\section*{Spectral density of a damped tuning mode}

\subsection*{Problem}

A model colour centre in a gate oxide has two diabatic electronic states $|1\rangle$ and $|2\rangle$ with a constant coupling $\Delta$. A local mode of frequency $\Omega$ and dimensionless coordinate $Q$ tunes their energies linearly, with slopes $\kappa_1\neq\kappa_2$. This mode is coupled to $N$ lattice oscillators of frequencies $\omega_j>0$. Set $\hbar=1$, so that frequencies, friction constants and spectral densities are energies. With the mass-weighted coordinates $q=Q/\sqrt{\Omega}$ and $x_j$, the Hamiltonian is
\begin{equation}
H=\sum_{n=1}^{2}(E_n+\kappa_nQ)\,|n\rangle\langle n|+\Delta\,\sigma_x+H_{\mathrm v},
\label{eq:H}
\end{equation}
\begin{equation}
H_{\mathrm v}=\frac{p^2}{2}+\frac{\Omega^2q^2}{2}
+\sum_{j=1}^{N}\left[\frac{p_j^2}{2}+\frac{\omega_j^2}{2}\Big(x_j-\frac{c_j}{\omega_j^2}\,q\Big)^2\right].
\label{eq:Hv}
\end{equation}
Here $\sigma_x=|1\rangle\langle2|+|2\rangle\langle1|$ and $\sigma_z=|2\rangle\langle2|-|1\rangle\langle1|$.

\begin{enumerate}
\item[(a)] Bring $H$ to spin--boson form. Express its spectral density $J(\omega)$ through the response function of the local mode, and derive two sum rules.
\item[(b)] Solve the model with one lattice oscillator, in resonance with the local mode.
\item[(c)] Find $J(\omega)$ for Ohmic friction $\gamma$.
\item[(d)] Show that the result of (c) is a weighted sum of the two-mode spectra of (b).
\item[(e)] Find the overdamped limit and bound its error.
\item[(f)] Compare the results numerically for the assumed model parameters $\Omega=20$~meV, $\kappa_1=-20$~meV and $\kappa_2=60$~meV, with the two assumed friction constants $\gamma=10$~meV and $\gamma=200$~meV.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Spin--boson form and sum rules}

Write the tuning term as $\bar\kappa Q+\frac12(\kappa_2-\kappa_1)Q\sigma_z$, with $\bar\kappa=(\kappa_1+\kappa_2)/2$. The shift $Q\to Q-\bar\kappa/\Omega$ removes the first part. A simultaneous shift of each $x_j$, by $c_j/\omega_j^2$ times the shift of $q$, leaves the squares in \eqref{eq:Hv} unchanged. Up to a constant,
\begin{equation}
H=\frac{\epsilon}{2}\sigma_z+\Delta\,\sigma_x+\frac{g}{2}\,q\,\sigma_z+H_{\mathrm v},
\end{equation}
where $g=(\kappa_2-\kappa_1)\sqrt\Omega$ and $\epsilon=E_2-E_1-(\kappa_2^2-\kappa_1^2)/(2\Omega)$.

The two diabatic minima lie at $q=\pm g/(2\Omega^2)$ with $x_j=c_jq/\omega_j^2$, where the lattice squares vanish. The reorganisation energy is the energy of one diabatic surface at the minimum of the other, measured from its own minimum:
\begin{equation}
E_r=\frac{\Omega^2}{2}\Big(\frac{g}{\Omega^2}\Big)^2=\frac{g^2}{2\Omega^2}=\frac{(\kappa_2-\kappa_1)^2}{2\Omega}.
\label{eq:Er}
\end{equation}

Give $q$ the index $0$. The force-constant matrix $K$ of $H_{\mathrm v}$ has the non-zero elements
\begin{equation}
K_{00}=\Omega^2+\sum_j\frac{c_j^2}{\omega_j^2},\qquad K_{0j}=K_{j0}=-c_j,\qquad K_{jj}=\omega_j^2 .
\end{equation}
It is positive definite, because the potential is a sum of $N+1$ independent squares. An orthogonal transformation therefore gives normal coordinates $y_\alpha$ with momenta $\pi_\alpha$ and frequencies $\nu_\alpha>0$. In these coordinates $q=\sum_\alpha u_\alpha y_\alpha$ with $\sum_\alpha u_\alpha^2=1$, and
\begin{equation}
H=\frac{\epsilon}{2}\sigma_z+\Delta\,\sigma_x+\frac{\sigma_z}{2}\sum_\alpha g\,u_\alpha y_\alpha
+\frac12\sum_\alpha\big(\pi_\alpha^2+\nu_\alpha^2y_\alpha^2\big).
\label{eq:sb}
\end{equation}
This is the spin--boson Hamiltonian. The transformation does not act on the electronic states, so it holds for arbitrary $\epsilon$ and $\Delta$.

We define the spectral density, for $\omega>0$, with the coefficients $gu_\alpha$ that multiply $\sigma_z/2$:
\begin{equation}
J(\omega)=\frac{\pi}{2}\sum_\alpha\frac{g^2u_\alpha^2}{\nu_\alpha}\,\delta(\omega-\nu_\alpha)
=\pi\sum_\alpha\lambda_\alpha\nu_\alpha\,\delta(\omega-\nu_\alpha).
\label{eq:Jdef}
\end{equation}
Here $\lambda_\alpha=g^2u_\alpha^2/(2\nu_\alpha^2)=E_r\Omega^2u_\alpha^2/\nu_\alpha^2$ is the reorganisation energy of mode $\alpha$.

Under $H_{\mathrm v}$, the response of $q$ to a force proportional to $e^{-izt}$ that acts on $q$, with $\mathrm{Im}\,z>0$, is
\begin{equation}
\chi(z)=\big[(K-z^2)^{-1}\big]_{00}=\sum_\alpha\frac{u_\alpha^2}{\nu_\alpha^2-z^2}.
\label{eq:chi}
\end{equation}
As $z\to\omega+i0$, the imaginary part of each term tends to $\pi u_\alpha^2\,\delta(\omega-\nu_\alpha)/(2\nu_\alpha)$. Hence
\begin{equation}
J(\omega)=2E_r\Omega^2\,\mathrm{Im}\,\chi(\omega+i0).
\label{eq:Jchi}
\end{equation}

To find $\chi=v_0$ without diagonalising, solve $(K-z^2)v=(1,0,\dots,0)^{\mathsf T}$. Row $j$ gives $v_j=c_jv_0/(\omega_j^2-z^2)$, and row $0$ then gives
\begin{equation}
\chi(z)=\frac{1}{\Omega^2-z^2-\Pi(z)},\qquad
\Pi(z)=z^2\sum_j\frac{c_j^2}{\omega_j^2\,(\omega_j^2-z^2)}.
\label{eq:Pi}
\end{equation}
Since $\Pi(0)=0$, equation \eqref{eq:chi} yields $\sum_\alpha u_\alpha^2/\nu_\alpha^2=1/\Omega^2$. This relation and the normalisation of the $u_\alpha$ are the two sum rules:
\begin{align}
\frac1\pi\int_0^\infty\frac{J(\omega)}{\omega}\,d\omega&=\sum_\alpha\lambda_\alpha=E_r,
\label{eq:sum1}\\
\frac1\pi\int_0^\infty\omega\,J(\omega)\,d\omega&=\sum_\alpha\lambda_\alpha\nu_\alpha^2=E_r\Omega^2 .
\label{eq:sum2}
\end{align}
The lattice thus distributes the fixed energy $E_r$ over the normal modes. With the weights $\lambda_\alpha/E_r$, the root-mean-square frequency $\nu_{\mathrm{rms}}$ equals $\Omega$.

\subsubsection*{(b) The two-mode model}

For $N=0$ the spectrum is a single line at $\Omega$, so $N=1$ is the smallest model in which $E_r$ is shared between modes. Put $\omega_1=\Omega$ and $c_1=\eta\Omega$, where $\eta>0$ is a frequency. Then
\begin{equation}
K=\begin{pmatrix}\Omega^2+\eta^2&-\eta\Omega\\-\eta\Omega&\Omega^2\end{pmatrix},\qquad
\chi_\eta(z)=\frac{\Omega^2-z^2}{(\Omega^2-z^2)^2-\eta^2z^2}.
\end{equation}
The poles satisfy $z^2-\Omega^2=\pm\eta z$, whose positive roots are
\begin{equation}
\nu_\pm=\sqrt{\Omega^2+\frac{\eta^2}{4}}\pm\frac{\eta}{2},\qquad
\nu_+-\nu_-=\eta,\qquad \nu_+\nu_-=\Omega^2 .
\label{eq:nu}
\end{equation}
Partial fractions in $z^2$ give $u_\pm^2=(\nu_\pm^2-\Omega^2)/(\nu_\pm^2-\nu_\mp^2)$. With $\nu_\pm^2-\Omega^2=\pm\eta\nu_\pm$ this becomes
\begin{equation}
u_\pm^2=\frac{\nu_\pm}{\nu_++\nu_-},\qquad
\lambda_\pm=E_r\,\frac{\nu_\mp}{\nu_++\nu_-}=E_r\,\frac{\Omega^2}{\nu_\pm^2+\Omega^2}.
\label{eq:lam}
\end{equation}
The spectral density consists of two lines,
\begin{equation}
J_\eta(\omega)=\pi\lambda_-\nu_-\,\delta(\omega-\nu_-)+\pi\lambda_+\nu_+\,\delta(\omega-\nu_+).
\label{eq:J2}
\end{equation}
Their areas are equal, since $\lambda_\pm\nu_\pm=E_r\Omega^2/(\nu_++\nu_-)$, and the lower line carries the larger share of $E_r$. Direct addition gives $\lambda_++\lambda_-=E_r$ and $\lambda_+\nu_+^2+\lambda_-\nu_-^2=E_r\Omega^2$ for every $\eta$, in agreement with \eqref{eq:sum1} and \eqref{eq:sum2}.

\subsubsection*{(c) Ohmic friction}

Ohmic friction is defined by a continuum of lattice oscillators with
\begin{equation}
\frac\pi2\sum_j\frac{c_j^2}{\omega_j}\,\delta(\omega-\omega_j)\;\longrightarrow\;\gamma\omega
\qquad\text{for all }\omega>0 .
\label{eq:ohm}
\end{equation}
We take this limit at $\mathrm{Im}\,z>0$, before $z$ approaches the real axis. The sum in \eqref{eq:Pi} becomes an integral with an even integrand. Extending it to the whole real axis and closing the contour around the pole $\omega=z$ gives
\begin{equation}
\Pi(z)=\frac{2\gamma z^2}{\pi}\int_0^\infty\frac{d\omega}{\omega^2-z^2}
=\frac{2\gamma z^2}{\pi}\,\frac{i\pi}{2z}=i\gamma z .
\end{equation}
Thus $\chi(z)=1/(\Omega^2-z^2-i\gamma z)$. This is the response function of $\ddot q+\gamma\dot q+\Omega^2q=f(t)$, which identifies $\gamma$ as the friction constant. Equation \eqref{eq:Jchi} now gives
\begin{equation}
\boxed{\,J(\omega)=\frac{2E_r\Omega^2\gamma\,\omega}{(\Omega^2-\omega^2)^2+\gamma^2\omega^2}\,}
\label{eq:J}
\end{equation}
with $E_r$ from \eqref{eq:Er}. No expansion in $g$, $\Delta$ or $\gamma$ has been made.

\subsubsection*{(d) The Ohmic result as a sum of two-mode spectra}

Introduce the detuning $\xi(\omega)=\omega-\Omega^2/\omega$, which rises monotonically from $-\infty$ to $\infty$ on $\omega>0$. By \eqref{eq:nu}, $\xi(\nu_\pm)=\pm\eta$. For a given $\omega\neq\Omega$ there is therefore one coupling, $\eta=|\xi(\omega)|$, that puts a line at $\omega$. It is the lower line for $\omega<\Omega$ and the upper line for $\omega>\Omega$.

In both cases \eqref{eq:lam} gives this line the reorganisation energy $E_r\Omega^2/(\omega^2+\Omega^2)$. Changing the argument of the delta function supplies the factor $d\xi/d\omega=(\omega^2+\Omega^2)/\omega^2$, so that \eqref{eq:J2} reads
\begin{equation}
J_\eta(\omega)=\frac{\pi E_r\Omega^2}{\omega}\,\delta\big(\eta-|\xi(\omega)|\big).
\end{equation}
The denominator of \eqref{eq:J} equals $\omega^2(\xi^2+\gamma^2)$, so the Ohmic result reads
\begin{equation}
J(\omega)=\frac{\pi E_r\Omega^2}{\omega}\,P\big(|\xi(\omega)|\big),\qquad
P(\eta)=\frac{2}{\pi}\,\frac{\gamma}{\gamma^2+\eta^2}.
\label{eq:P}
\end{equation}
Comparison of these two forms proves the identity
\begin{equation}
J(\omega)=\int_0^\infty P(\eta)\,J_\eta(\omega)\,d\eta,\qquad \int_0^\infty P(\eta)\,d\eta=1,
\label{eq:avg}
\end{equation}
which extends to $\omega=\Omega$ by continuity. The Ohmic spectrum is that of a single bath made of mode pairs, in which the pairs with splittings between $\eta$ and $\eta+d\eta$ carry the reorganisation energy $E_rP(\eta)\,d\eta$. Three consequences follow.

First, each $J_\eta$ obeys both sum rules, and $P$ is positive and normalised. Hence \eqref{eq:J} obeys \eqref{eq:sum1} and \eqref{eq:sum2} for every $\gamma>0$.

Second, $\omega J(\omega)$ is proportional to $1/(\xi^2+\gamma^2)$. It peaks at $\omega=\Omega$ and has half its peak value at $\xi=\pm\gamma$. The two lines of the model with $\eta=\gamma$ therefore mark its half-maximum points, and its full width is $\gamma$.

Third, the pairs with $\eta<\gamma$ fill the interval between these two points, and $\int_0^\gamma P\,d\eta=1/2$. Therefore
\begin{equation}
\frac1\pi\int_{\nu_-(\gamma)}^{\nu_+(\gamma)}\frac{J(\omega)}{\omega}\,d\omega=\frac{E_r}{2}.
\label{eq:half}
\end{equation}

\subsubsection*{(e) Overdamped limit}

For $\gamma>2\Omega$ both poles of the Ohmic $\chi$ lie on the imaginary axis, and the mode is overdamped. Put $\omega_c=\Omega^2/\gamma$ and divide the numerator and denominator of \eqref{eq:J} by $\gamma^2$:
\begin{equation}
J(\omega)=\frac{2E_r\omega_c\,\omega}{(\omega_c-\omega^2/\gamma)^2+\omega^2}.
\end{equation}
As $\gamma\to\infty$ at fixed $\omega$, $\omega_c$ and $E_r$, the ratio $\gamma/\Omega=\sqrt{\gamma/\omega_c}$ diverges and $J$ tends to the Debye form
\begin{equation}
\boxed{\,J_D(\omega)=\frac{2E_r\omega_c\,\omega}{\omega_c^2+\omega^2},\qquad \omega_c=\frac{\Omega^2}{\gamma}\,}
\label{eq:JD}
\end{equation}
At finite $\gamma$ the ratio of the two expressions is
\begin{equation}
\frac{J_D}{J}=1+\frac{\omega^2}{\omega_c^2+\omega^2}\,\frac{\omega^2-2\Omega^2}{\gamma^2}.
\label{eq:ratio}
\end{equation}
The first fraction is smaller than one, and $|\omega^2-2\Omega^2|\le2\Omega^2$ for $\omega\le2\Omega$. Hence
\begin{equation}
\left|\frac{J_D}{J}-1\right|<
\begin{cases}
2\Omega^2/\gamma^2,&0<\omega\le2\Omega,\\
\omega^2/\gamma^2,&\omega>2\Omega .
\end{cases}
\label{eq:bound}
\end{equation}
The Debye form thus applies when both $\Omega\ll\gamma$ and $\omega\ll\gamma$. It satisfies \eqref{eq:sum1}. Its tail falls as $1/\omega$, whereas that of \eqref{eq:J} falls as $1/\omega^3$, so the integral in \eqref{eq:sum2} diverges for $J_D$.

The weighted sum \eqref{eq:avg} of two-mode spectra gives the same limit. Since $\nu_+>\eta$, equation \eqref{eq:lam} gives $\lambda_+<E_r\Omega^2/\eta^2$. As $\eta/\Omega\to\infty$ the lower line of $J_\eta$ therefore takes the whole of $E_r$, and $\nu_-=\Omega^2/\nu_+$ approaches $\Omega^2/\eta$. Substituting $\omega=\Omega^2/\eta$ in the weight $P$ gives
\begin{equation}
E_rP(\eta)\,|d\eta|=\frac{2E_r}{\pi}\,\frac{\omega_c}{\omega_c^2+\omega^2}\,|d\omega|
=\frac{J_D(\omega)}{\pi\omega}\,|d\omega| .
\end{equation}
The Debye spectrum is thus the limiting contribution of the lower members of the pairs.

\subsubsection*{(f) Numbers for the model centre}

Equation \eqref{eq:Er} gives $E_r=160$~meV. The two-mode entries below follow from \eqref{eq:nu} and \eqref{eq:lam} with $\eta=\gamma$. The Ohmic entries come from numerical integration of \eqref{eq:J}; the parts of $E_r$ are the integrals of $J/(\pi\omega)$ over the stated intervals. All entries are in meV.

\begin{center}
\begin{tabular}{llrr}
\hline
Model & Quantity & $\gamma=10$ meV & $\gamma=200$ meV\\
\hline
Two modes & $\nu_-$ & 15.62 & 1.98\\
 & $\nu_+$ & 25.62 & 201.98\\
 & $\lambda_-$ & 99.40 & 158.45\\
 & $\lambda_+$ & 60.60 & 1.55\\
 & $\lambda_-+\lambda_+$ & 160.00 & 160.00\\
 & $\nu_{\mathrm{rms}}$ & 20.00 & 20.00\\
\hline
Ohmic & part below $\nu_-$ & 62.78 & 79.78\\
 & part between $\nu_-$ and $\nu_+$ & 80.00 & 80.00\\
 & part above $\nu_+$ & 17.22 & 0.22\\
 & total & 160.00 & 160.00\\
 & $\nu_{\mathrm{rms}}$ & 20.00 & 20.00\\
\hline
\end{tabular}
\end{center}

Both models return $E_r$ and $\nu_{\mathrm{rms}}=\Omega$ at both friction constants, and the middle interval holds $E_r/2$, as \eqref{eq:half} requires.

For the overdamped case, $\gamma=200$~meV, the cutoff is $\omega_c=2.00$~meV. The lower line of the two-mode model lies at 1.98~meV and carries 99.0\% of $E_r$. Equations \eqref{eq:J} and \eqref{eq:JD} give the following values.

\begin{center}
\begin{tabular}{lrrr}
\hline
$\omega$ & $J$ (meV) & $J_D$ (meV) & $J_D/J$\\
\hline
$\omega_c$ & 161.6 & 160.0 & 0.9900\\
$\Omega$ & 32.00 & 31.68 & 0.9901\\
$2\Omega$ & 15.65 & 15.96 & 1.0200\\
$\gamma$ & 1.616 & 3.200 & 1.9799\\
\hline
\end{tabular}
\end{center}

The first three ratios differ from one by less than the bound $2\Omega^2/\gamma^2=0.020$ of \eqref{eq:bound}. At $\omega=\gamma$ the Debye form is about twice the full spectral density.

The full spectral density \eqref{eq:J} and its Debye form \eqref{eq:JD}, plotted for $\gamma=200$~meV, $\Omega=20$~meV and $E_r=160$~meV, nearly coincide through their maximum near $\omega_c$ and well beyond $\Omega$. They separate as $\omega$ approaches $\gamma$, above which $J$ falls as $1/\omega^3$ and $J_D$ only as $1/\omega$. The third curve is $J$ for the underdamped case, $\gamma=10$~meV, with the same $\Omega$ and $E_r$; it has a narrow peak near $\Omega$ instead.

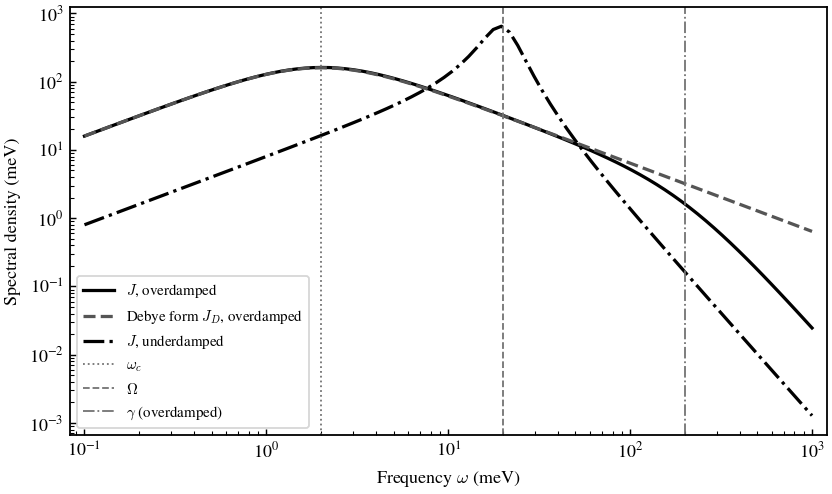

\subsubsection*{Range of validity}

The mapping \eqref{eq:sb} and the sum rules rest on the premises of \eqref{eq:H} and \eqref{eq:Hv}: a constant $\Delta$, linear tuning, the same harmonic force constants in both electronic states, and a lattice that couples to the local mode through complete squares and has no direct coupling to the electronic states. Equation \eqref{eq:J} requires in addition the Ohmic continuum \eqref{eq:ohm}. Its Debye form \eqref{eq:JD} holds when, in addition, $\Omega\ll\gamma$ and $\omega\ll\gamma$, with the error given by \eqref{eq:ratio}.